# Free path and barrier slope in thermionic emission

The Richardson formula gives the current of electrons that pass classically from a semiconductor over a planar barrier into a metal. Under a voltage, it assumes that the states at the barrier top stay filled as in the bulk. Collisions on the way up hinder this supply, and part of the predicted current is lost.

A simple estimate treats the climb as drift and diffusion, in series with emission at the top. Let the band edge fall away from the top with constant slope $S$, over a total drop of many $\theta = k_BT$, and let $\ell$ be the free path. Diffusion can deliver electrons at a speed $v_d = \mu S$, with $\mu$ the mobility; emission removes them at $\bar v/4$, with $\bar v$ the mean thermal speed. The lost fraction is

$$
L = \frac{r}{1+r}, \qquad r = \frac{\bar v}{4v_d} = \frac{2\theta}{\pi \ell S}.
$$

The effective mass has dropped out. The figure shows $L$ at 300 K, where $\theta = 25.85$ meV, for three slopes.

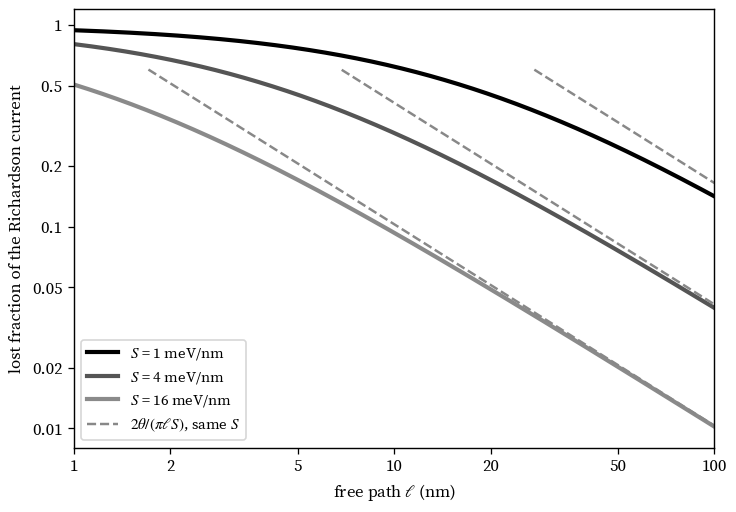

Follow the level 0.5 across the figure. It meets the lowest solid curve almost at the left edge, and the other two further in. Multiply each free path by the slope of its curve: the three products agree within reading accuracy. The same happens at any other level. The solid curves are one curve, moved sideways by a factor of 4 each time, because $\ell$ and $S$ enter only through $\ell S$, the energy by which the band drops within one free path.

The common product at half loss is $2\theta/\pi \approx 16$ meV, which is less than $k_BT$. A drop of exactly $k_BT$ per free path gives $r = 2/\pi = 0.64$, and hence $L = 0.64/1.64 = 0.39$. To bring the loss down to 0.1, the middle solid curve needs a free path of about 37 nm, so

$$
\ell S \approx 37 \times 4 \approx 150\ \text{meV},
$$

or nearly $6\,k_BT$. The improvement is slow because the loss falls only as a power law. Towards the lower right the solid curves join the dashed lines $L \approx r$, on which a tenfold smaller loss costs a tenfold larger $\ell S$. Where they are still apart, the separation measures the loss itself: the ratio of dashed to solid is $1 + r$.

How far can these numbers be trusted? Drift and diffusion are doubtful over distances as short as $\ell$, and the model's treatment of the filling at the top leaves $r$ uncertain by a factor of order two. At the far end of the lowest curve the band would have to drop by 1.6 eV within one free path, more than the whole band bending of most contacts; that end is a formal continuation. The scaling is sturdier than the prefactor. It compares two lengths, $\ell$ and the width $\theta/S$ of the uppermost $k_BT$ of the barrier, and it holds as long as no other length matters.

**A slope that is not drawn.** A contact has $S = 4$ meV/nm and $\ell = 20$ nm. Its doping is now reduced to one quarter at the same band bending. In a uniformly doped depletion layer the slope at the top varies as the square root of the doping, so $S$ falls to 2 meV/nm. Suppose that $\ell$ stays the same. There is no curve for this slope, but none is needed: $\ell S = 40$ meV is also reached on the middle solid curve at 10 nm, and on the top one at 40 nm. Read the loss at either place, and compare it with the loss before the change.

**Problem.** The original contact is cooled to 150 K, with $\ell$ and $S$ held fixed. Which point of the 300 K figure gives its lost fraction? (Write $r$ in terms of $\ell S/\theta$ first.) If cooling also lengthens the free path, in which direction does the point move?